Dear colleague,

The ions that cross a radio-frequency sheath take power from the generator, and a resistor in series with the sheath capacitance can stand for that power. The eight problems below derive this resistor for a homogeneous sheath and end with an argon sheath on a 300 mm electrode at 13.56 MHz.

CONVENTIONS AND PREMISES

The electrode lies at x = 0 and the plasma at larger x. The sheath voltage V is the plasma potential minus the electrode potential. The current I is positive when it flows from the plasma to the electrode. The elementary charge e is positive, θ = ωt is the rf phase, and ⟨…⟩ is the mean over one rf period. Amplitudes are peak values.

(a) The sheath is one-dimensional with area A. Its ions are singly charged and have the uniform, constant density n.

(b) The electrons end at a sharp edge x = s(t). There are none between the electrode and the edge. Beyond the edge the plasma is neutral and its field is set to zero.

(c) The ion current I_i to the electrode is the same at all times and at all positions in the sheath.

(d) Plasma electrons reach the electrode while s = 0, and at no other time. The electrode emits no electrons.

(e) The total current is I = I₁ sin θ, with I_i smaller than I₁. The ratio β = I_i/I₁ will serve as the expansion parameter.

Premises (a) and (c) are separate inputs. A constant ion flux through an accelerating field would make the ion density fall toward the electrode, so the uniform density is a model profile and not a solution of the ion equation of motion. The density enters the field, and the ion current enters the power.

PROBLEM 1. The voltage of a sheath of width s

Find the electric field in the sheath and the voltage V(s).

Solution. Between the electrode and the edge the charge density is en. Gauss's law with zero field at x = s gives a field that points to the electrode and has the magnitude

E(x) = en(s − x)/ε₀.

The voltage is the integral of this magnitude from 0 to s:

V = ens²/(2ε₀).

The voltage is quadratic in the width. A sheath whose width oscillates therefore has a mean voltage that exceeds the voltage at its mean width. The voltage vanishes when the edge touches the electrode.

PROBLEM 2. The motion of the edge

Relate s(t) to the current, and find s(t) in the limit β → 0.

Solution. At the electrode surface the field has the magnitude ens/ε₀. Its change produces a displacement current toward the electrode of ε₀A d(ens/ε₀)/dt = enA ds/dt. The ions add I_i, and the electrons that reach the electrode subtract a current I_e ≥ 0:

I₁ sin θ = enA ds/dt + I_i − I_e.   (1)

Take the mean of (1) over a period. The left side averages to zero, and so does the derivative of the periodic function s. Hence ⟨I_e⟩ = I_i. Electrons must reach the electrode in every period, and by premise (d) the edge must then touch the electrode in every period. This fixes the constant of integration: the smallest value of s is zero.

For β → 0 the currents I_i and I_e drop out of the motion. What remains is enA ds/dt = I₁ sin θ with the smallest value s = 0, which is reached at θ = 0. Integration gives

s = s₀(1 − cos θ),   s₀ = I₁/(enωA).   (2)

The length s₀ is both the mean width and the amplitude of the oscillation. The largest width is 2s₀.

PROBLEM 3. The mean voltage

Find ⟨V⟩ in the limit β → 0, and compare it with the peak voltage.

Solution. Insert (2) into the result of Problem 1:

V = K(1 − cos θ)²,   K = ens₀²/(2ε₀).

Expand the square as 1 − 2 cos θ + cos²θ. The three terms have the means 1, 0 and 1/2, so the mean of the square is 3/2. Therefore

⟨V⟩ = (3/2)K = 3ens₀²/(4ε₀).   (3)

The peak is four times K, at θ = π, so the mean voltage is 3/8 of the peak voltage. A sheath held at its mean width s₀ would have the voltage K. The oscillation raises the mean by half of that value.

With s₀ from (2), the mean voltage in terms of the current is

⟨V⟩ = 3I₁²/(4ε₀enω²A²).   (4)

At fixed current, a denser plasma has a lower sheath voltage.

PROBLEM 4. The power that the sheath absorbs

Show that the mean electrical power into the sheath is I_i⟨V⟩ for any β below 1, and that all of it goes to the ions.

Solution. With the chosen signs, the absorbed power is P = ⟨IV⟩. Multiply (1) by V and take the mean:

P = ⟨enAV ds/dt⟩ + I_i⟨V⟩ − ⟨I_eV⟩.

The first term concerns the energy stored in the field. That energy is

W = A ∫₀ˢ (ε₀E²/2) dx = Ae²n²s³/(6ε₀).

Its derivative with respect to s is Ae²n²s²/(2ε₀), which equals enAV. The first term is thus ⟨dW/dt⟩, and it vanishes because W returns to its initial value after each period. The capacitance is nonlinear, but it stores energy without consuming any.

The third term vanishes as well. Electrons arrive while s = 0, and V is then zero.

What is left is

P = I_i⟨V⟩.   (5)

Now compute the work on the ions directly. The field does work on the ion current at the rate ∫₀ˢ I_iE dx = I_iV, with the mean I_i⟨V⟩. This is the whole of (5). Since I_i/e ions arrive per unit time, the field gives each ion the energy e⟨V⟩ on average. The kinetic energy that an ion has when it enters the sheath is not part of P.

PROBLEM 5. The series resistance

Define a resistance R by P = I₁²R/2. Find its limit R_i for β → 0 when the ions leave the plasma with density n and the Bohm speed u_B.

Solution. The ion current is I_i = enu_BA. Equations (4) and (5) give

P = enu_BA · 3I₁²/(4ε₀enω²A²) = 3u_BI₁²/(4ε₀ω²A).

Set this equal to I₁²R_i/2:

R_i = 3u_B/(2ε₀ω²A).   (6)

Two cancellations have taken place. The mean voltage is proportional to I₁², as is the power in a resistor, so the current drops out. The mean voltage is also proportional to 1/n while the ion current is proportional to n, so the density drops out.

The second cancellation depends on the flux. If the ion flux is Γ instead of nu_B, the same steps give R_i = 3Γ/(2nε₀ω²A). This is independent of density when Γ is proportional to n.

Equation (6) belongs to one sheath. Two equal sheaths in series carry the same current amplitude, their powers add, and together they are represented by 2R_i.

PROBLEM 6. The same resistance from the voltage waveform

In the limit (2) the voltage is symmetric about θ = π while the current is antisymmetric, so ⟨IV⟩ = 0. Yet (6) is not zero. Find the part of the voltage that is in phase with the current, to first order in β, and recover R_i from it.

Solution. The ion current must be kept in the motion of the edge. While the sheath is open, I_e = 0 and (1) reads

ds/dθ = s₀(sin θ − β).   (7)

To first order in β the solution over the period is

s = s₀(1 − cos θ − βθ),   0 < θ < 2π.   (8)

Near the end of the period this expression becomes negative, whereas the true width stays at zero. That interval has a length of order √β, and s/s₀ as given by (8) is of order β in it. The error in V/K is then of order β² there, which does not affect the first order.

Compare the phases θ and 2π − θ, with θ below π. The sheath is wider at the earlier phase, by 2βs₀(π − θ). The current is positive at the earlier phase and negative at the later one. The voltage is therefore higher while the current is positive, and the sheath absorbs power.

To first order the voltage is

V = K[(1 − cos θ)² − 2βθ(1 − cos θ)].

Its component along sin θ has the amplitude

V_in = (1/π) ∫ V sin θ dθ, taken from 0 to 2π.

The first term in the bracket contributes nothing. For the second, two integrals over the period are needed:

∫ θ sin θ dθ = −2π,   ∫ θ sin θ cos θ dθ = −π/2.

Their difference is −3π/2, and

V_in = (K/π)(−2β)(−3π/2) = 3βK.

The resistance is V_in/I₁ = 3βK/I₁. Now use K = ens₀²/(2ε₀), I₁ = enωAs₀ and

β = I_i/I₁ = u_B/(ωs₀).   (9)

The result is 3u_B/(2ε₀ω²A), in agreement with (6). The resistance is the real part of the sheath impedance at the drive frequency, and it arises from the slight tilt that the ion current gives to the voltage waveform.

The component along cos θ supplies the capacitance. At zeroth order it is −ens₀²/ε₀, which is minus twice K, so the reactive amplitude is ens₀²/ε₀ = I₁s₀/(ε₀ωA). This belongs to a capacitance C = ε₀A/s₀. The ratio of resistance to reactance is

R_iωC = 3βK/(ens₀²/ε₀) = 3β/2.

Unlike R_i, the capacitance depends on density and current, through s₀.

PROBLEM 7. How current and density return

Find the first correction to (6) in powers of β, and state how to obtain R for a finite β.

Solution. Equation (5) holds for any β below 1, so the correction enters through ⟨V⟩ alone. Write s = s₀g(θ). Then ⟨V⟩ = K⟨g²⟩, and since ⟨g²⟩ = 3/2 in the limit,

R/R_i = (2/3)⟨g²⟩.   (10)

With (8), g² = (1 − cos θ)² − 2βθ(1 − cos θ) to first order. The mean of θ(1 − cos θ) over the period is π, because θ has the mean π and θ cos θ has the mean zero. Hence ⟨g²⟩ = 3/2 − 2πβ, and

R = R_i[1 − (4π/3)β + …].   (11)

The ion current carries part of the total current, the edge moves out less far, and the mean voltage falls.

For finite β, integrate (7) from the moment at which the sheath opens. It opens at θ_a, where the rising current equals the ion current: sin θ_a = β. From there on,

g = cos θ_a − cos θ − β(θ − θ_a),   (12)

until g returns to zero at a phase θ_e. From θ_e until the next opening, g = 0 and electrons flow to the electrode. The mean of g² is the integral of (12) squared from θ_a to θ_e, divided by 2π.

By (10) and (12), R/R_i is a function of β alone, and β = enu_BA/I₁. The independence of density and current in (6) is thus the limit of small β. At finite β, the density and the current enter through their ratio n/I₁. If both are doubled, R stays the same.

PROBLEM 8. An argon sheath on a 300 mm electrode

An electrode of diameter 300 mm faces an argon plasma and is driven at 13.56 MHz. The ions are Ar⁺ with the mass M = 39.95 amu. The electron temperature is assumed to be kT_e = 3 eV, and cold ions enter the sheath at the Bohm speed u_B = √(kT_e/M). Find R_i. Then find the sheath quantities and the finite-β resistance for three assumed operating points:

Point A: n = 10¹⁶ m⁻³, I₁ = 10 A.
Point B: n = 10¹⁶ m⁻³, I₁ = 20 A.
Point C: n = 2 × 10¹⁶ m⁻³, I₁ = 20 A.

Solution. The area is A = πd²/4 = 0.07069 m², and the angular frequency is ω = 8.520 × 10⁷ s⁻¹. The Bohm speed is u_B = 2692 m/s. Equation (6) gives

R_i = 0.889 Ω.

No density and no current was needed for this value. Both are needed for what follows.

At point A the ion current is I_i = enu_BA = 0.305 A, and (2) gives s₀ = 1.04 mm. The mean voltage in the limit of small β is, from (3), ⟨V⟩ = 146 V. The product I_i⟨V⟩ is 44.4 W, and I₁²R_i/2 is 44.4 W. The two agree, as they must.

The same steps give the limiting values for all three points:

Point A: s₀ = 1.04 mm, ⟨V⟩ = 146 V, P = 44.4 W.
Point B: s₀ = 2.07 mm, ⟨V⟩ = 583 V, P = 178 W.
Point C: s₀ = 1.04 mm, ⟨V⟩ = 292 V, P = 178 W.

From A to B the current doubles at fixed density. The voltage and the power rise fourfold, and R_i stays the same. From B to C the density doubles at fixed current. The voltage halves, the ion current doubles, and the power is unchanged. The ions at C arrive in twice the number, each with half the mean energy gain.

Now include the finite ion current. The first-order value comes from (11), and the full value from (10) and (12):

Point A: β = 0.0305, first order R = 0.775 Ω, full R = 0.782 Ω.
Point B: β = 0.0152, first order R = 0.832 Ω, full R = 0.834 Ω.
Point C: β = 0.0305, first order R = 0.775 Ω, full R = 0.782 Ω.

Points A and C share the ratio n/I₁ and therefore the resistance. Point B has half their β, and its resistance lies closer to R_i. The limiting formula overstates the model's resistance by 14 percent at A and by 6.6 percent at B.

The full resistance from (10) and (12) lies above the first-order value (11), and the gap widens as β grows. Both are plotted as R/R_i against β, the only parameter on which this ratio depends. At the marked operating points the two curves are still close together, but both are already below the limiting value of 1.

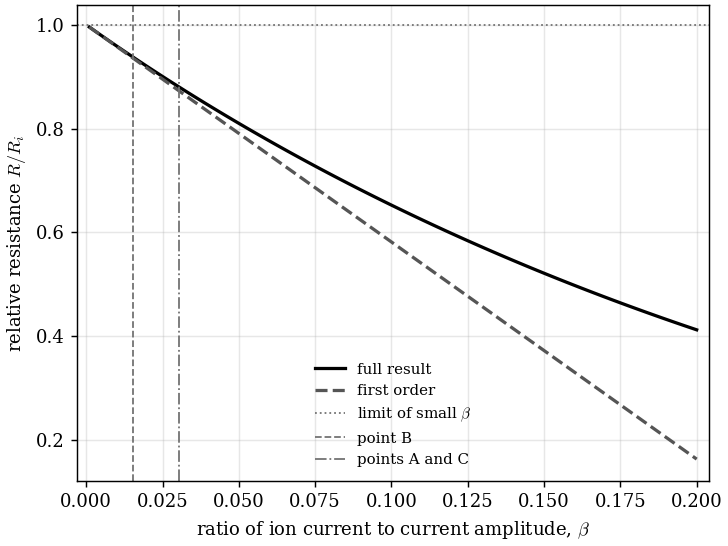

The reactance of the sheath at A, in the limit of small β, is 1/(ωC) = s₀/(ε₀ωA) = 19.4 Ω. The ratio R_iωC is 0.0457, which equals 3β/2.

These resistances rest on the assumed electron temperature. Since u_B is proportional to √(kT_e), a temperature four times as high would double R_i. At fixed temperature and area, doubling the drive frequency would reduce R_i to a quarter.